# Why does the discrete nonlinear Schrödinger lattice reach infinite temperature at a finite energy, and what lies above it?

## Question

I am modelling a $^{87}$Rb condensate in a deep one-dimensional optical lattice with the Hamiltonian

$$H=\sum_n |z_n|^4+\sum_n\left(z_n^*z_{n+1}+\text{c.c.}\right).$$

With $a$ the norm per site and $h$ the energy per site, the ground state is supposed to lie at $h=a^2-2a$ and infinite temperature at $h=2a^2$. The second statement puzzles me, because I can write down configurations with $h>2a^2$. How are the two lines derived? What is the temperature above the second one, and what does equilibrium look like there? Can a uniform condensate have that much energy?

## Answer

Both lines follow from short calculations. Above $h=2a^2$ no grand canonical state exists, but the microcanonical ensemble is well defined. Counting its states shows that a single site takes the whole excess energy, while the rest of the lattice stays at infinite temperature.

### 1. Premises and conventions

**Model.** The lattice is a ring of $N$ wells, with $N$ even and $N\ge4$. Well $n$ carries one classical complex amplitude $\psi_n$, and $|\psi_n|^2$ is its atom number. The energy is

$$E=-J\sum_n\left(\psi_n^*\psi_{n+1}+\text{c.c.}\right)+\frac U2\sum_n|\psi_n|^4,$$

with tunnelling energy $J>0$ and repulsion $U>0$. The model has one band, no external trap and no atom loss.

**Equilibrium.** For the isolated ring, equilibrium means the uniform distribution over the configurations with the given norm and energy.

**Limit.** The thermodynamic limit is $N\to\infty$ at fixed norm and energy per site. "Almost all" means a fraction that tends to one in this limit. Boltzmann's constant is set to one.

To reach your form of the Hamiltonian, substitute

$$\psi_n=(-1)^n\sqrt{2J/U}\;z_n .$$

The alternating sign fits on the ring because $N$ is even, and it reverses the sign of the hopping term. Both terms acquire the factor $2J^2/U$, so $E=(2J^2/U)H$. With $z_n=\sqrt{x_n}\,e^{i\phi_n}$,

$$H=\sum_n x_n^2+K,\qquad K=\sum_n\left(z_n^*z_{n+1}+\text{c.c.}\right),\qquad A=\sum_n x_n .$$

The densities are $a=A/N$ and $h=H/N$. If $\nu$ is the mean number of atoms per well, then

$$a=\frac{U\nu}{2J},\qquad \frac{E}{N\nu}=J\,\frac ha . \tag{1}$$

With the time $\tau$ in units of $\hbar/J$, the equation of motion is

$$i\,\frac{dz_n}{d\tau}=\frac{\partial H}{\partial z_n^*}=2|z_n|^2z_n+z_{n+1}+z_{n-1}. \tag{2}$$

It conserves $H$, which has no explicit time dependence, and $A$, because $H$ is unchanged by a common shift of all phases. By Liouville's theorem it also preserves the phase-space measure, which I normalise as

$$d\Gamma=\prod_n\frac{d^2z_n}{\pi}=\prod_n dx_n\,\frac{d\phi_n}{2\pi}.$$

The configurations of norm $A$ form a sphere. Its volume per unit norm satisfies $\Omega_1=1$ and $\Omega_N(A)=\int_0^A\Omega_{N-1}(A-x)\,dx$, so by induction

$$\Omega_N(A)=\frac{A^{N-1}}{(N-1)!}. \tag{3}$$

### 2. The ground state

Complete the square in each part of $H$:

$$\sum_n x_n^2=\frac{A^2}{N}+\sum_n\left(x_n-\frac AN\right)^2,\qquad K=-2A+\sum_n|z_n+z_{n+1}|^2 .$$

The two sums on the right are non-negative, and therefore

$$H\ge\frac{A^2}{N}-2A. \tag{4}$$

Equality requires equal norms on all sites and opposite signs on neighbouring sites. The configuration $z_n=(-1)^n\sqrt a\,e^{i\phi}$ meets both conditions, so the ground state has

$$\boxed{h_0=a^2-2a.}$$

In the original amplitudes $\psi_n$ this is the uniform condensate with the same phase in every well.

### 3. Which grand canonical states exist

A grand canonical state has the probability density

$$P=\frac1Z\,e^{-\beta H-\gamma A},\qquad Z=\int d\Gamma\,e^{-\beta H-\gamma A}.$$

Here $\gamma=-\beta\mu$, with $\mu$ the chemical potential. In this ensemble $a$ and $h$ denote the mean values per site. The state exists if $Z$ is finite, and there are three cases.

- **$\beta>0$.** By (4), the integrand is at most $\exp[-\beta(A^2/N-2A)-\gamma A]$. Integrated over $A$ with the weight (3), this converges for every real $\gamma$.
- **$\beta<0$.** Multiplying (4) by $-\beta>0$ shows that the integrand is at least $\exp[|\beta|(A^2/N-2A)-\gamma A]$. The $A^2$ term outgrows the linear terms, so $Z$ diverges for every $\gamma$.
- **$\beta=0$.** The integral factorises into $Z=\left(\int_0^\infty e^{-\gamma x}dx\right)^N=\gamma^{-N}$, which is finite for $\gamma>0$.

The family of grand canonical states thus ends at $\beta=0$. The states on this boundary are normalisable because the factor $e^{-\gamma A}$ confines the amplitudes. Approaching it at fixed $\gamma$ means $\mu\to-\infty$.

### 4. The infinite-temperature line

At $\beta=0$ the mean norm per site is $1/\gamma$. Setting $\gamma=1/a$ gives the state

$$Q=a^{-N}e^{-A/a}=\prod_n\frac{e^{-x_n/a}}{a}. \tag{5}$$

The $z_n$ are independent complex Gaussian variables. Each phase is uniform, and each $x_n$ is exponentially distributed, with

$$\langle x^p\rangle=\int_0^\infty x^p\,e^{-x/a}\,\frac{dx}{a}=p!\,a^p,\qquad Q(x>y)=e^{-y/a}. \tag{6}$$

I write $Q(\dots)$ for the probability of an event in this state. Each bond contributes $2\sqrt{x_nx_{n+1}}\cos(\phi_{n+1}-\phi_n)$ to $K$, and this averages to zero over the phases. What remains is the on-site term $\langle x^2\rangle$:

$$\boxed{h_\infty=2a^2.}$$

**The line is the limit of the states with $\beta>0$.** Differentiating $P$ gives, for an observable $F$,

$$d\langle F\rangle=-\operatorname{Cov}(F,H)\,d\beta-\operatorname{Cov}(F,A)\,d\gamma .$$

Holding $\langle A\rangle$ fixed requires $d\gamma=-\operatorname{Cov}(A,H)\,d\beta/\operatorname{Var}A$. Hence

$$N\left(\frac{\partial h}{\partial\beta}\right)_a=-\operatorname{Var}H+\frac{\operatorname{Cov}(H,A)^2}{\operatorname{Var}A}.$$

At $\beta=0$, phase averaging removes the covariance of a bond with any other bond and with any function of the $x_n$. The variance of one bond is $4\langle x\rangle^2\langle\cos^2\phi\rangle=2a^2$. The moments (6) then give

$$\frac{\operatorname{Var}H}{N}=(24-4)a^4+2a^2,\qquad \frac{\operatorname{Cov}(H,A)}{N}=(6-2)a^3,\qquad \frac{\operatorname{Var}A}{N}=a^2 .$$

The slope is $-(20a^4+2a^2)+16a^4$, so for small positive $\beta$

$$h=2a^2-2a^2(1+2a^2)\,\beta+O(\beta^2).$$

The temperature $1/\beta$ diverges as $2a^2(1+2a^2)/(2a^2-h)$ when the line is approached from below.

### 5. No grand canonical state lies above the line

Take any state $P$ with $\beta>0$, and let $Q$ be the state (5) with the same mean norm. The difference $P-Q$ and the logarithm $\ln(P/Q)$ have the same sign at every point, and the two densities differ. Therefore

$$\int d\Gamma\,(P-Q)\ln\frac PQ>0 .$$

The logarithm is $-\beta H-(\gamma-1/a)A+\text{const}$. The constant drops out because both densities are normalised. The term in $A$ drops out because both have the same mean norm. What is left is

$$-\beta\left(\langle H\rangle_P-\langle H\rangle_Q\right)=\beta N\,(2a^2-h)>0 .$$

Every state with $\beta>0$ therefore has $h<2a^2$. The states with $\beta=0$ lie on the line, and those with $\beta<0$ do not exist. **No grand canonical state has $h>2a^2$**, for any of the ring sizes considered.

### 6. The line in the microcanonical ensemble

Consider the whole sphere $A=Na$, with no condition on the energy. Stirling's formula applied to (3) gives its entropy per site,

$$s_0(a)=\lim_{N\to\infty}\frac1N\ln\Omega_N(Na)=1+\ln a .$$

The density $Q$ depends on the configuration through $A$ alone. A uniformly distributed point on the sphere can thus be produced by drawing the $z_n$ from $Q$ and rescaling them all by one factor so that the norm becomes $Na$.

Under $Q$ the variances of $A/N$ and $H/N$ are of order $1/N$, as computed in section 4, and so are those of the two parts of $H/N$ separately. By Chebyshev's inequality the rescaling factor tends to one, $K/N$ to zero and $\sum_n x_n^2/N$ to $2a^2$. So **almost all configurations of norm density $a$ have energy density $2a^2$**. Imposing any other energy selects a part of the sphere, and the entropy per site cannot then exceed $s_0$.

### 7. Counting states above the line

Now fix $h>2a^2$ and define the excess energy density $\Delta$ and a norm $b$ by

$$\Delta=h-2a^2,\qquad b=\sqrt{N\Delta}.$$

A site with norm $b$ has the on-site energy $N\Delta$, which is the whole excess. As the microcanonical shell take

$$Na\le A\le Na+a,\qquad Nh\le H\le N(h+\delta),$$

where $\delta>0$ is held fixed as $N\to\infty$ and is sent to zero afterwards. Let $W$ be the volume of the shell and $S=\ln W$ its entropy.

**A lower bound on the entropy.** Choose $\Delta'$ between $\Delta$ and $\Delta+\delta$, put $b'=\sqrt{N\Delta'}$, and consider the configurations with $b'\le x_1\le b'+a$. Their energy has three parts.

- Site 1 contributes $x_1^2=N\Delta'+O(\sqrt N)$.
- Its two bonds contribute at most $4\sqrt{x_1A}=O(N^{3/4})$ in magnitude.
- The other $N-1$ sites lie on a sphere of norm $A-x_1$, whose norm per site tends to $a$. By the argument of section 6, almost all points of that sphere have energy $2a^2N+o(N)$.

The energy density tends to $2a^2+\Delta'$, which is inside the window. For large $N$, at least half of these configurations therefore belong to the shell. Both $A$ and $x_1$ range over intervals of length $a$, so

$$W\ge\frac{a^2}{2}\,\Omega_{N-1}(Na-b'-a)=\frac{a^2}{2}\,\frac{(Na-b'-a)^{N-2}}{(N-2)!}.$$

Take the logarithm, apply Stirling's formula, and use

$$(N-2)\ln\left(1-\frac{b'+a}{Na}\right)=-\frac{b'}{a}+O(1).$$

The result is $S\ge Ns_0-b'/a+O(\ln N)$. Since $\Delta'$ can be taken as close to $\Delta$ as we like,

$$S\ge Ns_0-\frac ba-o(\sqrt N). \tag{7}$$

**A criterion for excluding configurations.** On the shell, the density (5) is at least $a^{-N}e^{-N-1}=e^{-Ns_0-1}$. The part of the shell that has some property $\mathcal E$ therefore has the volume

$$W(\mathcal E)\le e^{Ns_0+1}\,Q(\mathcal E). \tag{8}$$

Dividing by the lower bound (7) gives

$$\frac{W(\mathcal E)}{W}\le Q(\mathcal E)\,e^{\,b/a+o(\sqrt N)} .$$

Suppose that $Q(\mathcal E)\le e^{-\kappa b/a+o(\sqrt N)}$ with some $\kappa>1$. Then the fraction of the shell with that property tends to zero, and I call the property *excluded*. A bound of the form $e^{-cN}$ with $c>0$ is more than sufficient, because $b$ grows as $\sqrt N$. Questions about the shell have now become estimates for independent variables.

### 8. Where the excess energy goes

**Step 1: it is not in the hopping term.** Introduce the Fourier amplitudes $\hat z_q=N^{-1/2}\sum_n z_ne^{-iqn}$, where $q$ runs over the $N$ multiples of $2\pi/N$ in $[0,2\pi)$. Then $K=\sum_q2\cos q\,|\hat z_q|^2$. The transformation is unitary, so under $Q$ the $|\hat z_q|^2$ are again independent exponential variables of mean $a$. For $0<t<1/(2a)$,

$$\langle e^{\pm tK}\rangle=\prod_q\frac1{1\mp2ta\cos q}\le\left(1-4t^2a^2\right)^{-N/2}.$$

The inequality follows by pairing $q$ with $q+\pi$ and using $\cos^2q\le1$. Markov's inequality then gives, for any $\varepsilon>0$,

$$Q(|K|\ge N\varepsilon)\le2\exp\left\{-N\left[t\varepsilon+\tfrac12\ln(1-4t^2a^2)\right]\right\}.$$

The square bracket is positive for small $t$, since its first term is linear in $t$ and its second starts at $t^2$. Thus $|K|\ge N\varepsilon$ is excluded, and almost all of the shell satisfies

$$\sum_n x_n^2\ge N(2a^2+\Delta-\varepsilon). \tag{9}$$

**Step 2: it is not spread over many sites.** Fix $0<\theta<1$, and let $\mathcal E$ be the property that (9) holds while every $x_n\le\theta b$. Markov's inequality and the independence of the sites give, for any $t>0$,

$$Q(\mathcal E)\le e^{-tN(2a^2+\Delta-\varepsilon)}\,M^N,\qquad M=\int_0^{\theta b}e^{tx^2}e^{-x/a}\,\frac{dx}{a}.$$

Choose $\lambda$ with $\theta<\lambda<1$ and set $t=\lambda/(a\theta b)$. Then $tx^2\le\lambda x/a$ over the whole range of integration. Use the Taylor bound $e^u\le1+u+\tfrac12u^2e^u$, valid for $u\ge0$, with $u=tx^2$. Replace $e^u$ in its last term by $e^{\lambda x/a}$ and extend the integral to infinity:

$$M\le1+t\langle x^2\rangle+\frac{t^2}{2}\left\langle x^4e^{\lambda x/a}\right\rangle=1+2a^2t+\frac{12a^4t^2}{(1-\lambda)^5}.$$

Now $M^N\le e^{N(M-1)}$, and the terms $2a^2tN$ cancel in the exponent. Inserting $t$ and $N\Delta=b^2$ leaves

$$Q(\mathcal E)\le\exp\left[-\frac\lambda\theta\left(1-\frac\varepsilon\Delta\right)\frac ba+\frac{12\lambda^2a^2}{\theta^2\Delta\,(1-\lambda)^5}\right].$$

The second term does not depend on $N$. Because $\lambda>\theta$, the coefficient of $-b/a$ exceeds one when $\varepsilon$ is small enough, so $\mathcal E$ is excluded. For every $\theta<1$, almost all of the shell has a site with norm above $\theta b$.

**Step 3: there is one such site, and its norm is $b$.** By (6), the probability that some site exceeds $\theta'b$ is at most $Ne^{-\theta'b/a}$. This is excluded for every $\theta'>1$.

Likewise, the probability that one site exceeds $\theta b$ and another exceeds $\eta b$ is at most $N^2e^{-(\theta+\eta)b/a}$. For any $\eta>0$ we can choose $\theta<1$ with $\theta+\eta>1$, so this is excluded as well. Together with step 2, the largest and second largest site norms obey

$$\frac{x_{\max}}{b}\to1,\qquad\frac{x_{\text{second}}}{b}\to0 . \tag{10}$$

The preference for one site comes from the energy being quadratic in the norm while the exponent in (6) is linear in it. Sharing the excess equally among $p$ sites takes a norm $b/\sqrt p$ on each. That makes the total exponent $-\sqrt p\,b/a$, which is largest for $p=1$.

**Step 4: the background is the $\beta=0$ state.** Let $f$ be a bounded function of $r$ consecutive amplitudes, and average it over all positions on the ring. Apart from fewer than $r$ terms at the seam, the terms fall into $r$ groups whose members share no site and are independent under $Q$.

Hoeffding's inequality for bounded independent variables applies to each group. It bounds the probability of any fixed deviation from $\langle f\rangle_Q$ by $e^{-cN}$ for large $N$, so such deviations are excluded. The local statistics of the ring are therefore those of $Q$: independent uniform phases and exponentially distributed norms of mean $a$.

The norm and the energy balance accordingly. The peak holds the fraction

$$\frac{b}{Na}=\frac1a\sqrt{\frac\Delta N} \tag{11}$$

of the norm, which tends to zero, and the energy $b^2=N\Delta$, which is extensive. As $\delta\to0$, the background is left with norm density $a$ and energy density $h-\Delta=2a^2$.

**The peak is a breather.** In the equation of motion (2) for the peak site, the on-site term has magnitude $2b^{3/2}$ to leading order. By (10), the neighbour terms are $o(\sqrt b)$. To leading order the peak therefore obeys $i\,dz/d\tau=2bz$ and rotates with angular frequency $2b$. Small-amplitude waves have frequencies $2\cos q$, between $-2$ and $2$. An oscillation that is localised on the lattice and has its frequency outside this band is called a discrete breather.

### 9. Entropy and temperature above the line

By step 2, for large $N$ at least half of the shell has a site above $\theta b$. Inequality (8) then gives $W\le2Ne^{Ns_0+1-\theta b/a}$ for every $\theta<1$. This matches the lower bound (7), so

$$\boxed{S=N(1+\ln a)-\frac{\sqrt{N(h-2a^2)}}{a}+o(\sqrt N),\qquad h>2a^2.}$$

In the thermodynamic limit the entropy per site is $s=1+\ln a$ throughout this region. Its derivatives are

$$\beta=\frac{\partial s}{\partial h}=0,\qquad\gamma=\frac{\partial s}{\partial a}=\frac1a ,$$

which are the parameters of the background $Q$. All energies above the line map to this one grand canonical state, whose own energy density is $2a^2$. The two ensembles are therefore inequivalent there.

The $\sqrt N$ term fixes the side from which $\beta$ tends to zero. Between two energies with excesses $\Delta_1$ and $\Delta_2$,

$$\frac{S_2-S_1}{N(h_2-h_1)}=-\frac{1+o(1)}{a\sqrt N\left(\sqrt{\Delta_1}+\sqrt{\Delta_2}\right)} .$$

On a large finite ring, the microcanonical inverse temperature defined by this slope is negative and vanishes as $N^{-1/2}$.

### 10. A rubidium condensate at the band edge

A uniform condensate with a phase step $k$ between neighbouring wells is $\psi_n=\sqrt\nu\,e^{ikn}$, with $k$ a multiple of $2\pi/N$. In the scaled variables it is $z_n=(-1)^n\sqrt a\,e^{ikn}$, so

$$h=a^2-2a\cos k,\qquad\Delta=-a\,(a+2\cos k).$$

It lies above the line when $\cos k<-a/2$. Such a $k$ exists if $a<2$, which by (1) means $U\nu<4J$.

The plot below shows the energy per site against the norm per site for the ground state ($k=0$), the infinite-temperature line and the condensate at the band edge ($k=\pi$). The states with $\beta>0$ fill the region between the first two curves, and every uniform condensate lies between the ground-state and band-edge curves. The band-edge curve runs above the infinite-temperature line by $a(2-a)$, a gap that is largest at $a=1$ and closes at $a=2$.

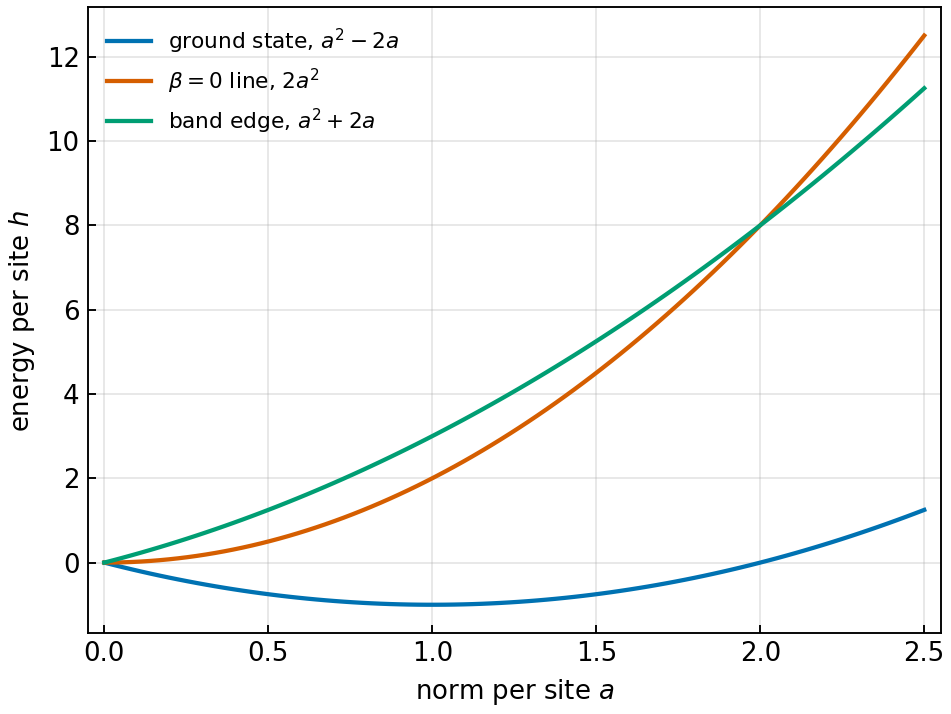

Take $^{87}$Rb atoms of mass $m$ = 87 amu in the potential $V_0\sin^2(\pi\xi/d)$, where $\xi$ is the position along the lattice. Let the spacing be $d$ = 400 nm and the depth $V_0$ = 12 $E_R$, with the recoil energy $E_R=\pi^2\hbar^2/(2md^2)$. Then $E_R/(2\pi\hbar)$ = 3.58 kHz.

The hopping term gives a band $-2J\cos k$ of width $4J$, so I define $J$ as a quarter of the width of the lowest band of this potential. In the plane waves $e^{i(k+2\pi j)\xi/d}$, the single-particle Hamiltonian has diagonal elements $E_R(k/\pi+2j)^2+V_0/2$ and elements $-V_0/4$ between neighbouring $j$. Its lowest eigenvalues at $k=0$ and $k=\pi$, computed with $|j|\le10$, give $J/(2\pi\hbar)$ = 43.9 Hz.

For the interaction I take an assumed model value $U/(2\pi\hbar)$ = 0.5 Hz, so the numbers that follow are the model's. With $N$ = 1000 wells and $\nu$ = 150 atoms per well, equation (1) gives $a$ = 0.854 and these energies:

| State | $h$ | Energy per atom | Divided by $2\pi\hbar$ (Hz) |
|---|---|---|---|
| Ground state, $k=0$ | −0.979 | $U\nu/2-2J$ | −50.3 |
| Line $\beta=0$ | 1.46 | $U\nu$ | 75 |
| Band edge, $k=\pi$ | 2.44 | $U\nu/2+2J$ | 125 |

The uniform condensate crosses the line at $k/\pi$ = 0.640. At the band edge, where neighbouring wells have opposite phases, the excess is $\Delta=a(2-a)$ = 0.979.

Evaluating the leading large-$N$ results for the equilibrium state with this norm and energy gives $b$ = 31.3. The breather well holds $2Jb/U$ = 5500 atoms. Its phase rotates at $2bJ/(2\pi\hbar)$ = 2.7 kHz, while the linear band ends at $2J/(2\pi\hbar)$ = 87.8 Hz.

By (11), this one well contains 3.7 % of the atoms. It carries the fraction $\Delta/(h-h_0)=(2-a)/4$, or 29 %, of the energy above the ground state. The remaining wells form the $\beta=0$ background, with random phases and exponentially distributed atom numbers.